Dear colleague,

In a linear Wigner-Seitz estimate that keeps the d orbitals alone, the width of the 5d band in your tungsten line follows from two numbers: the radius of the atomic sphere and the amplitude of the normalised d radial function at its edge. The six problems below build that link, each with its solution behind it.

**Conventions.** Each atom has a sphere of radius $s$ whose volume equals that of the atomic cell. The potential inside is spherical, the overlap of the spheres is neglected, and between them the wave function obeys Laplace's equation. This is the atomic-sphere approximation. I use the non-relativistic Schrödinger equation, real harmonics $Y_L$ with $L=(l,m)$, and the logarithmic derivative $D(E)=s\,\phi'(s)/\phi(s)$ of the regular radial function $\phi(r)$ at energy $E$.

## Problem 1. The potential function

Continue $\phi$ smoothly beyond $s$ as a solution of Laplace's equation. How much of it grows, and how much decays?

**Solution.** Write the continuation as $\phi(s)\,[\alpha (r/s)^l+\beta (r/s)^{-l-1}]$. Matching value and slope gives

$$\alpha+\beta=1,\qquad l\alpha-(l+1)\beta=D,$$

so that $\alpha=(D+l+1)/(2l+1)$ and $\beta=(l-D)/(2l+1)$. Define

$$K_L=(r/s)^{-l-1}Y_L,\qquad J_L=\frac{(r/s)^l\,Y_L}{2(2l+1)}.$$

Scaled to unit decaying part, the continuation is $K_L-P_lJ_L$ with $P_l=-2(2l+1)\,\alpha/\beta$, or

$$P_l(E)=2(2l+1)\,\frac{D+l+1}{D-l}.$$

## Problem 2. Tail cancellation

Let an orbital on site $\mathbf R$ be $K_L$ outside its sphere. Which condition makes a sum of such orbitals solve the Schrödinger equation inside every sphere?

**Solution.** Let $\phi_L$ be the radial function times $Y_L$, scaled as in Problem 1. Inside its own sphere the orbital is $\phi_L+P_lJ_L$, which joins $K_L$ with continuous value and slope. Inside another sphere, at $\mathbf R'$, the tail is regular and harmonic, hence a sum of growing solutions:

$$K_L(\mathbf r-\mathbf R)=-\sum_{L'}J_{L'}(\mathbf r-\mathbf R')\,S_{\mathbf R'L',\mathbf RL}.$$

This defines the structure constants $S$, which contain no potential. With coefficients $u_{\mathbf RL}$, the sum inside sphere $\mathbf R'$ is

$$\sum_{L'}\Big[\phi_{L'}u_{\mathbf R'L'}+J_{L'}\Big(P_{l'}u_{\mathbf R'L'}-\sum_{\mathbf R\neq\mathbf R',\,L}S_{\mathbf R'L',\mathbf RL}\,u_{\mathbf RL}\Big)\Big].$$

The $\phi$ terms already solve the equation at energy $E$, so it suffices that the round bracket vanishes: the tails from outside cancel the surplus $P_lJ_L$. For one atom per cell, $u_{\mathbf RL}=e^{i\mathbf k\cdot\mathbf R}u_L$ turns this into

$$\det\big[P_l(E)\,\delta_{LL'}-S^{\mathbf k}_{LL'}\big]=0,\qquad S^{\mathbf k}=\sum_{\mathbf T\neq0}e^{i\mathbf k\cdot\mathbf T}S(\mathbf T),$$

where $\mathbf T$ runs over lattice vectors. From here on I keep the d block alone, which leaves out mixing with s and p orbitals.

## Problem 3. Bottom, centre and top

Translate the Wigner-Seitz boundary conditions into values of $P_2$.

**Solution.** Take a d state that is even about each atom. If the Bloch phase between two neighbours is $+1$, the state is also even about the midpoint between them, and its gradient vanishes there. If the phase is $-1$, it is odd about the midpoint and its value vanishes there. The Wigner-Seitz rule imposes these midpoint conditions on the whole sphere: $\phi'(s)=0$ for the bottom, $\phi(s)=0$ for the top.

The centre follows from $S^{\mathbf k}$. The term $\mathbf T=0$ is absent, so the average of $S^{\mathbf k}$ over the Brillouin zone is zero. The mean of its eigenvalues is therefore zero, and $P=0$ requires $D=-l-1$. For $l=2$:

| Mark | $D$ | $P_2$ |
|---|---|---|
| bottom | $0$ | $-15$ |
| centre | $-3$ | $0$ |
| top | $-\infty$ | $10$ |

## Problem 4. From $P$ to energy

Let $C$ be the energy at which $D=-l-1$. Find the slope of $P_l$ there, and from it the bandwidth.

**Solution.** Put $u=r\phi$ with $\int_0^s u^2\,dr=1$. The radial equation is

$$u''=\Big[\frac{l(l+1)}{r^2}+\frac{2m}{\hbar^2}(V-E)\Big]u.$$

Differentiate it with respect to $E$, multiply by $u$, subtract $u''\,\partial_Eu$ and integrate from 0 to $s$. This gives $u^2\,\partial_E(u'/u)=-2m/\hbar^2$ at $r=s$. Since $D=su'/u-1$,

$$\frac{dD}{dE}=-\frac{2m}{\hbar^2}\,\frac{1}{s\,\phi(s)^2}.$$

Also $dP_l/dD=-2(2l+1)^2/(D-l)^2$, which equals $-2$ at $D=-l-1$. Both derivatives are negative, so $P_l$ rises with energy. Call its slope at $C$ $1/\Delta$:

$$\Delta=\frac{\hbar^2}{4m}\,s\,\phi_C(s)^2,$$

where $\phi_C$ is the normalised radial function at $C$. If $P_2$ is taken as linear across the band, then $E=C+\Delta P_2$. The bottom lies at $C-15\Delta$, the top at $C+10\Delta$, and

$$W=25\,\Delta .$$

In this linear form $C$ is also the mean energy of the d band, by the zero average of Problem 3.

## Problem 5. Are $-15$ and $10$ limits of the determinant?

Take a body-centred cubic lattice of cube edge $a$, keep two shells of neighbours in $S^{\mathbf k}$, and find its d eigenvalues at the zone-boundary point H, $\mathbf k=(2\pi/a)(1,0,0)$.

**Solution.** Apart from a common normalisation, the $xy$ tail is $s^3xy/r^5$, and the matching growing function $10J$ is $xy/s^2$. The second-order Taylor terms of the tail about a neighbour give

$$S_{xy,xy}(\mathbf T)=-10\,s^5\,\partial_x\partial_y\frac{xy}{r^5}\Big|_{\mathbf T}.$$

Likewise, for the $x^2-y^2$ orbital,

$$S_{x^2-y^2,\,x^2-y^2}(\mathbf T)=-\frac{10}{4}\,s^5\,(\partial_x^2-\partial_y^2)\frac{x^2-y^2}{r^5}\Big|_{\mathbf T}.$$

At each of the eight nearest neighbours, at distance $d_1=\sqrt3\,a/2$, these are $-10\cdot\frac{14}{9}(s/d_1)^5$ and $10\cdot\frac73(s/d_1)^5$. Summed over the six second neighbours they are $10\cdot14\,(s/a)^5$ and $-10\cdot21\,(s/a)^5$.

At H the phase is $-1$ for the first shell and $+1$ for the second. Both shells with their phases keep cubic symmetry, so the matrix splits into a threefold level ($xy$, $yz$, $zx$) and a twofold one:

$$S_{t_{2g}}=80\cdot\tfrac{14}{9}\,(s/d_1)^5+10\cdot14\,(s/a)^5,$$
$$S_{e_g}=-80\cdot\tfrac73\,(s/d_1)^5-10\cdot21\,(s/a)^5.$$

Equal volumes require $4\pi s^3/3=a^3/2$. The levels then lie at $S_{t_{2g}}=$ 11.4 and $S_{e_g}=$ −17.2, a span of 28.6. Both fall outside the interval from $-15$ to $10$. For this two-shell matrix the Wigner-Seitz values are thus estimates of the edges, not bounds. The threefold and twofold levels, weighted by their degeneracy, still average to zero.

## Problem 6. A model of the tungsten 5d band

I have no measured input for your line, so I treat a model 5d metal. It is body-centred cubic with an assumed cube edge $a=$ 3.2 Å. Its potential is an assumed square well, $V=-U$ for $r<b$ and $V=0$ for $b<r<s$, with an assumed radius $b=$ 1.1 Å. Choose $U$ so that $C=0$ and the radial function has the two nodes of a 5d function. Find $\Delta$ and $W$, then compare with the Wigner-Seitz edges solved without linearising $P_2$.

**Solution.** *The centre.* At $E=0$ the outer region allows $\phi\propto r^{-3}$, which has $D=-3$ everywhere, as the centre requires. Inside the well $\phi\propto j_2(qr)$, whose logarithmic derivative at $b$ is $-3+x\,j_1(x)/j_2(x)$ with $x=qb$. Matching demands $j_1(x)=0$. Between consecutive positive zeros of $j_1$ lies one zero of $j_2$, and $j_2$ has none below the first of them. Two nodes therefore select the third positive zero, $x_3=$ 10.9. The depth is $U=\hbar^2x_3^2/(2mb^2)=$ 374 eV.

*The width parameter.* Scale $\phi$ to 1 at $r=b$. Because $j_1(x_3)=0$, the well contributes $b^3/2$ to $\int\phi^2r^2dr$. The outer region contributes $(b^3/3)(1-t^3)$ with $t=b/s$. Since $\phi(s)=t^3$ in this scale, Problem 4 gives

$$\Delta=\frac{\hbar^2}{2ms^2}\,\frac{3t^3}{5-2t^3}.$$

With $s=$ 1.58 Å and $t=$ 0.698, $\Delta=$ 0.363 eV and

$$W=25\,\Delta=\text{9.07 eV}.$$

*The edges without linearisation.* Both edges require the logarithmic derivatives at $b$ to agree.

For the top, set $E=\hbar^2k^2/2m$. The outer function that vanishes at $s$ is $F_2(kr)$, where $F_l(z)=j_l(z)\,y_2(ks)-y_l(z)\,j_2(ks)$. The condition is

$$\frac{x\,j_1(x)}{j_2(x)}=\frac{kb\,F_1(kb)}{F_2(kb)},\qquad x^2=x_3^2+k^2b^2.$$

For the bottom, set $E=-\hbar^2\kappa^2/2m$. The outer function is $r^{-1/2}[A\,I_{5/2}(\kappa r)+B\,K_{5/2}(\kappa r)]$ with modified Bessel functions. Zero slope at $s$ is met, with $Z=\kappa s$, by

$$A=Z K_{3/2}(Z)+3K_{5/2}(Z),\qquad B=Z I_{3/2}(Z)-3I_{5/2}(Z).$$

With $z=\kappa b$, the condition is

$$\frac{x\,j_1(x)}{j_2(x)}=z\,\frac{A\,I_{3/2}(z)-B\,K_{3/2}(z)}{A\,I_{5/2}(z)+B\,K_{5/2}(z)},\qquad x^2=x_3^2-z^2.$$

The roots next to $C$ give these energies relative to $C$:

| | Linear $P_2$ (eV) | Solved edges (eV) |
|---|---|---|
| bottom | −5.44 | −3.72 |
| top | 3.63 | 4.88 |
| width | 9.07 | 8.60 |

Both solved edges lie above their linear places. The two shifts partly cancel in the difference, so the width changes by less than either edge does, and by less than a tenth of itself. In this model $25\,\Delta$ is therefore a better guide to the distance between the Wigner-Seitz edges than to where either edge sits relative to $C$.

Energy $E$, measured from $C$, is varied in the plot of $P_2$, with $a=$ 3.2 Å, $b=$ 1.1 Å and the well depth $U$ held fixed. The full potential function touches its linear form at $C$ and falls below it on both sides. It therefore meets the marks $-15$ and $10$ at higher energies than the straight line does.

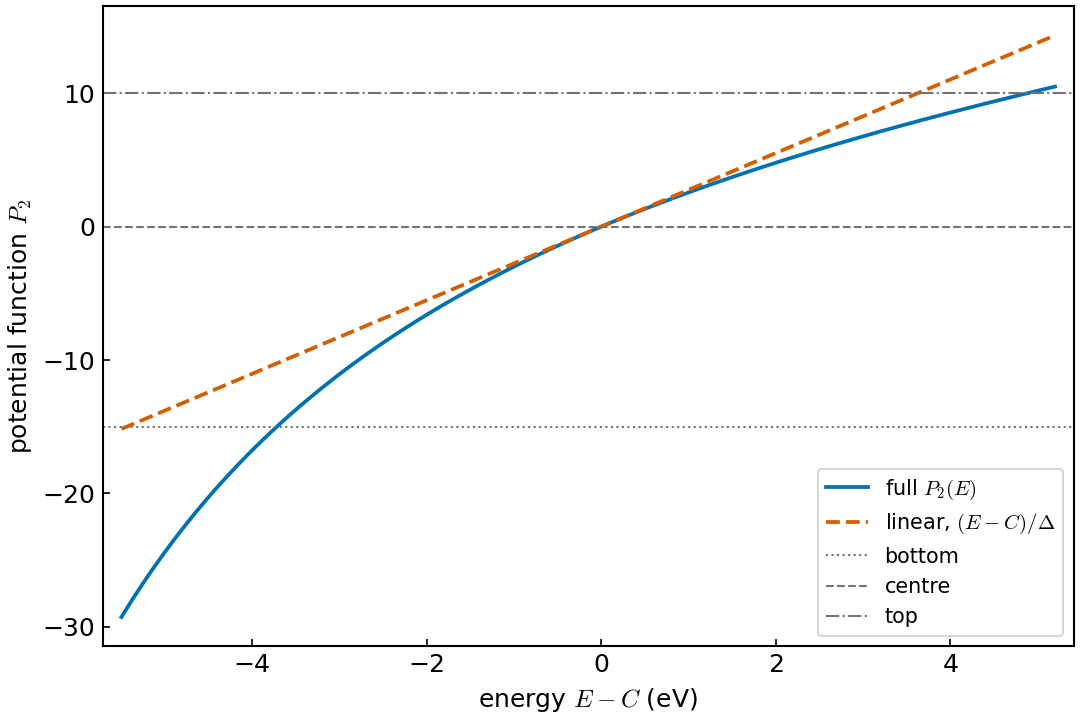

The structure matrix of Problem 5 adds its own correction. With linear $P_2$, its two levels at H are 10.4 eV apart, more than $25\,\Delta$. These energies belong to the model. For your tungsten line, the quantities to replace are $s$ and the amplitude $\phi_C(s)$.